# Thomas–Fermi profile of a boron delta layer in diamond

A boron delta layer is a plane of ionised acceptors that binds its own holes. This page derives the binding potential and the hole profile twice. Route 1 solves Poisson's equation for a gas in local equilibrium. Route 2 finds a lower bound on the total energy and constructs the profile that reaches it.

## Model and conventions

1. **Ideal sheet.** There are $N$ acceptors per unit area, all ionised and smeared uniformly over the plane $z=0$. Their charge density is $-eN\delta(z)$, with $e>0$. The hole density $p(z)$ is uniform along the plane.
2. **One band.** The holes occupy one isotropic parabolic band of mass $m^*$ with twofold spin degeneracy. Hole energies increase downwards into the valence band.
3. **Metallic, locally uniform gas.** The temperature is zero, and each volume element is treated as a uniform Fermi gas at the local density. This is the Thomas–Fermi premise.
4. **Mean-field electrostatics.** The charges interact through the mean potential $\phi(z)$ in a medium of constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ that fills both half-spaces. The model contains no exchange or correlation energy.
5. **Isolated layer.** There is no other charge, and the electric field vanishes as $z\to\pm\infty$. Gauss's law then gives neutrality, $\int p\,dz=N$.

A hole has potential energy $e\phi$. The **binding potential** is the depth of the well below its value far from the sheet,

$$U(z)=e\,[\phi(\infty)-\phi(z)].$$

The effective Bohr radius and Rydberg energy are

$$a_B^*=\frac{4\pi\varepsilon\hbar^2}{m^*e^2},\qquad \mathrm{Ry}^*=\frac{\hbar^2}{2m^*a_B^{*2}}=\frac{e^2}{8\pi\varepsilon a_B^*}.$$

Both derivations use **reduced units**: lengths in $a_B^*$, energies in $\mathrm{Ry}^*$, $N$ in $a_B^{*-2}$ and $p$ in $a_B^{*-3}$. In these units $\hbar^2/2m^*=1$ and $e^2/\varepsilon=8\pi$.

A uniform gas fills a sphere of radius $k_F$ with $2/(2\pi)^3$ states per unit volume of real space and of wave-vector space. A state of wave number $k$ has kinetic energy $k^2$. Integration over the sphere gives the density and the kinetic energy per unit volume $\tau$:

$$p=\frac{k_F^3}{3\pi^2},\qquad \tau=\frac{k_F^5}{5\pi^2}=\frac35\,(3\pi^2)^{2/3}p^{5/3}.\tag{1}$$

## The result

Under premises 1 to 5, in ordinary units,

$$U(z)=\frac{225\pi^2}{4}\,\frac{\mathrm{Ry}^*\,a_B^{*4}}{(|z|+a)^4},\qquad a=a_B^*\left(\frac{225\pi}{4Na_B^{*2}}\right)^{1/5}.\tag{2}$$

The hole density, and the fraction $f(w)$ of holes farther than $w$ from the sheet, counting both sides together, are

$$p(z)=\frac{5N}{2a}\left(1+\frac{|z|}{a}\right)^{-6},\qquad f(w)=\left(1+\frac wa\right)^{-5}.\tag{3}$$

## Route 1: local equilibrium and Poisson's equation

### The differential equation

In equilibrium the holes share one chemical potential $\mu$. Define the local Fermi energy $W(z)=\mu-e\phi(z)$. Where $W>0$, states are filled up to $k_F^2=W$; where $W\le0$, there are no holes. With $W_+=\max(W,0)$, equation (1) gives

$$p=\frac{W_+^{3/2}}{3\pi^2}.\tag{4}$$

Poisson's equation is $\varepsilon\phi''=-e[p-N\delta(z)]$. Since $W''=-e\phi''$, its reduced form is

$$W''=\frac{8}{3\pi}\,W_+^{3/2}-8\pi N\delta(z).\tag{5}$$

### The first integral

Away from the sheet, multiply (5) by $W'$ and integrate once:

$$\frac12W'^2-\frac{16}{15\pi}W_+^{5/2}=K,$$

where $K$ is constant on each half-line. Premise 5 makes $W'$ vanish at infinity, so $W_+^{5/2}$ tends to $-15\pi K/16$. A nonzero limit would mean a nonzero density at infinity and hence infinitely many holes per unit area. Therefore $K=0$ on both sides, and

$$W'^2=\frac{32}{15\pi}\,W_+^{5/2}.\tag{6}$$

### Matching at the sheet

Integrating (5) across $z=0$ gives $W'(0^+)-W'(0^-)=-8\pi N$. The potential is continuous there, so by (6) the two slopes have equal squares. They differ, and must therefore be opposite:

$$W'(0^\pm)=\mp4\pi N.\tag{7}$$

Equation (6) then requires $W(0)>0$.

### The second integration

For $z>0$ the slope starts negative, and by (6) it cannot vanish while $W>0$. We take the negative root, $W'=-\sqrt{32/(15\pi)}\;W^{5/4}$, which is equivalent to

$$\frac{d}{dz}W^{-1/4}=\sqrt{\frac{2}{15\pi}}.$$

Thus $W^{-1/4}=\sqrt{2/(15\pi)}\,(z+a)$, with a positive integration constant $a$. The left side starts from the same $W(0)$ with the opposite slope and is the mirror image. Hence

$$W(z)=\left(\frac{15\pi}{2}\right)^2\frac{1}{(|z|+a)^4}.\tag{8}$$

This function is positive at every finite $z$, so the hole gas has no edge. It tends to zero at infinity, so $\mu=e\phi(\infty)$: the Fermi level lies at the distant valence-band edge. It follows that $W=U$.

The slope of (8) at $z=0^+$ is $-225\pi^2/a^5$. Equating it to $-4\pi N$, as (7) requires, gives

$$a^5=\frac{225\pi}{4N}.\tag{9}$$

Equations (8) and (9), with the units restored, are (2).

### The hole profile

Insert (8) into (4) and use (9):

$$p=\frac{(15\pi/2)^3}{3\pi^2(|z|+a)^6}=\frac{5Na^5}{2(|z|+a)^6}.$$

The fraction beyond $w$ is

$$f(w)=\frac2N\int_w^\infty p\,dz=\frac{a^5}{(w+a)^5}.$$

These are the two statements of (3), and $f(0)=1$ confirms neutrality.

## Route 2: a lower bound on the energy

### The energy of a trial profile

Take any profile $p(z)\ge0$ of finite energy that holds $N$ holes per unit area. It need not be symmetric. Let $N_R$ and $N_L$ be the numbers per unit area on the right and left, with $N_R+N_L=N$. For $z>0$ define the number of holes lying beyond $z$,

$$Q(z)=\int_z^\infty p(z')\,dz',\qquad Q'=-p,\qquad Q(0)=N_R.$$

Gauss's law, applied between $z$ and infinity, gives the electric field $F=-eQ/\varepsilon$, directed towards the sheet. The electrostatic energy density is $\varepsilon F^2/2=e^2Q^2/(2\varepsilon)$, or $4\pi Q^2$ in reduced units. Adding the kinetic energy from (1) gives the energy per unit area of the right half-space:

$$\mathcal E_R=\int_0^\infty\left[\frac35(3\pi^2)^{2/3}p^{5/3}+4\pi Q^2\right]dz.\tag{10}$$

The left half-space contributes $\mathcal E_L$, defined in the same way with $z$ reversed. The ground state is the profile that minimises $\mathcal E=\mathcal E_R+\mathcal E_L$.

### Bounding the integrand

The weighted inequality of the arithmetic and geometric means states that, for $X,Y\ge0$,

$$\frac35X+\frac25Y\ \ge\ X^{3/5}Y^{2/5},$$

with equality when $X=Y$ and strict inequality otherwise. Choose

$$X=(3\pi^2)^{2/3}p^{5/3},\qquad Y=10\pi Q^2.$$

The left side is then the integrand of (10). The right side is linear in $p=-Q'$, which makes it a total derivative:

$$X^{3/5}Y^{2/5}=B\,Q^{4/5}p=-\frac59B\,\frac{d}{dz}Q^{9/5},\qquad B=(30\pi^3)^{2/5}.$$

Its integral depends on the end values $Q(0)=N_R$ and $Q(\infty)=0$, and not on the shape between them. Therefore $\mathcal E_R\ge\frac59BN_R^{9/5}$, and likewise on the left.

The function $x^{9/5}$ is strictly convex, so at fixed $N_R+N_L$ the sum of the two bounds is smallest for an equal division:

$$\mathcal E\ \ge\ \frac59B\left(N_R^{9/5}+N_L^{9/5}\right)\ \ge\ \frac{10}{9}B\left(\frac N2\right)^{9/5}.\tag{11}$$

### The profile that reaches the bound

Equality in (11) requires $N_R=N_L=N/2$, and $X=Y$ throughout each half-space. Solving $X=Y$ for the density gives

$$p=-Q'=b\,Q^{6/5},\qquad b=\frac{(10\pi)^{3/5}}{(3\pi^2)^{2/5}}=\left(\frac{10^3}{9\pi}\right)^{1/5}.\tag{12}$$

Hence $Q^{-1/5}$ grows linearly with $z$, with slope $b/5$. Starting from $Q(0)=N/2$,

$$Q(z)=\frac N2\left(1+\frac za\right)^{-5},\qquad a=\frac5b\left(\frac2N\right)^{1/5}.\tag{13}$$

The fifth power of this length is

$$a^5=5^5\cdot\frac{9\pi}{10^3}\cdot\frac2N=\frac{225\pi}{4N},$$

which is the length in (2). The same argument holds on the left. The profile (13) is admissible and reaches the bound, and the equality conditions leave no freedom, so it is the unique global minimum.

The fraction beyond $w$ is $2Q(w)/N=(1+w/a)^{-5}$, and differentiating $Q$ gives the density in (3).

### The potential

The force on a hole is $eF=U'$, which in reduced units reads $U'=-8\pi Q$. Integrating inwards from $U(\infty)=0$,

$$U(z)=8\pi\int_z^\infty Q\,dz'=\frac{\pi Na^5}{(z+a)^4}=\frac{225\pi^2}{4}\,\frac{1}{(z+a)^4}.\tag{14}$$

With its mirror image on the left, this is the potential in (2).

### The ground-state energy

Equation (14) gives the well depth $U(0)=\pi Na$. Since $B=10\pi/b$, and $1/b=(a/5)(N/2)^{1/5}$ by (13), the minimum in (11) is

$$\mathcal E_{\min}=\frac{5\pi}{9}N^2a=\frac59\,N\,U(0).\tag{15}$$

Because $X=Y$, three fifths of this energy is kinetic and two fifths is electrostatic.

## Values for a diamond layer

Take $N$ = 10¹⁴ cm⁻² ionised boron atoms. For $\varepsilon_r$ we use the static dielectric constant of diamond, 5.7 (room-temperature value compiled by the Ioffe Institute). The single band has an assumed mass of 0.7 free-electron masses, so the numbers below belong to this one-band model.

The units are $a_B^*$ = 0.431 nm and $\mathrm{Ry}^*$ = 0.293 eV, and the reduced sheet density is $Na_B^{*2}$ = 0.186. Equation (2) gives $a$ = 1.70 nm. In ordinary units the well depth is $U(0)=e^2Na/(8\varepsilon)$, and the field beside the sheet has magnitude $eN/(2\varepsilon)$ = 1.59 × 10⁷ V/cm.

| Distance $w$ (nm) | $U(w)$ (meV) | $p(w)$ (cm⁻³) | $f(w)$ |
|---|---|---|---|
| 0 | 674 | 1.47 × 10²¹ | 1 |
| 0.5 | 240 | 3.13 × 10²⁰ | 0.275 |
| 1 | 106 | 9.15 × 10¹⁹ | 0.0988 |
| 2 | 30.0 | 1.38 × 10¹⁹ | 0.0204 |

Half of the holes lie within $(2^{1/5}-1)a$ = 0.253 nm of the sheet, and nine tenths within $(10^{1/5}-1)a$ = 0.993 nm. The energy per hole from (15) is 374 meV.

For other parameters, (2) gives the scaling laws

$$a\propto\left(\frac{\varepsilon}{m^*}\right)^{3/5}N^{-1/5},\qquad U(0)\propto\varepsilon^{-2/5}\,m^{*\,-3/5}\,N^{4/5}.$$

A more heavily doped sheet therefore has a deeper well and a narrower hole profile.

Compared with the model layer, a sheet with five times as many acceptors has a hole density that starts higher and falls more steeply, while one with a fifth as many has a lower, flatter profile. The figure shows the density (3) on one side of each sheet, with $\varepsilon_r$ = 5.7 and a mass of 0.7 free-electron masses held fixed. The highest and lowest curves differ by a factor of 48 at the sheet but only 5.9 at 2 nm, because $N$ enters $p\propto(|z|+a)^{-6}$ only through the offset $a$.

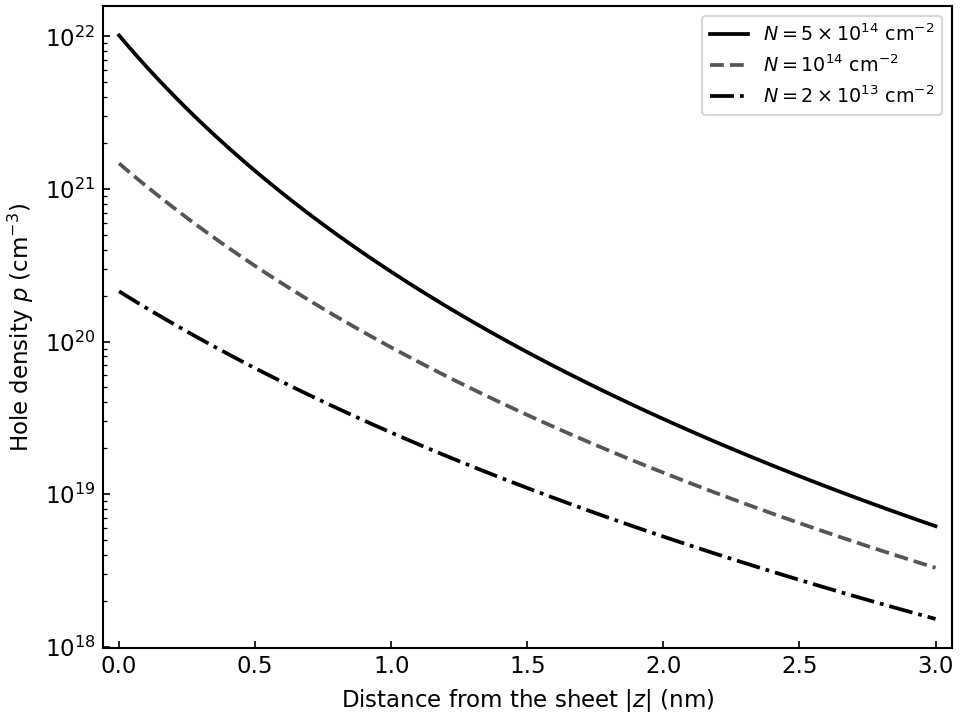

## What each route assumes

### Shared premises

Both routes use premises 1 to 5 and the state counting in (1). Their agreement checks the derivations within that model and is no test of the premises themselves.

Premise 3 treats the gas as uniform on the length $1/k_F$. The relative change of that length over a distance equal to itself is $\eta=|d(1/k_F)/dz|$. From $k_F=\sqrt U$ in reduced units, we find in ordinary units

$$\eta=\frac{4(|z|+a)}{15\pi a_B^*}.$$

For the model layer, $\eta$ is 0.335 beside the sheet and reaches 1 at $|z|$ = 3.38 nm. Beyond that distance the solution varies faster than the premise of local uniformity supposes. That region holds 0.419 % of the holes.

### Route 1

Route 1 assumes that equilibrium means one chemical potential, with the local states filled up to it as in (4). It seeks a potential that is continuous at the sheet and twice differentiable elsewhere.

It derives the mirror symmetry, the position of the Fermi level and the absence of an edge to the gas. It shows that the equilibrium equations have one solution, but makes no comparison of energies.

### Route 2

Route 2 assumes that the ground state minimises the sum of kinetic and field energy over non-negative profiles with $N$ holes per unit area. It uses Gauss's law in integral form, introduces no chemical potential and places no smoothness requirement on the trial densities.

It derives the mirror symmetry from convexity, proves that the profile is the global minimum and gives the energy (15). Local equilibrium comes out as a consequence: the density from (13) and the potential (14) satisfy $(3\pi^2p)^{2/3}=U$ at every $z$, which is the relation (4) from which Route 1 starts.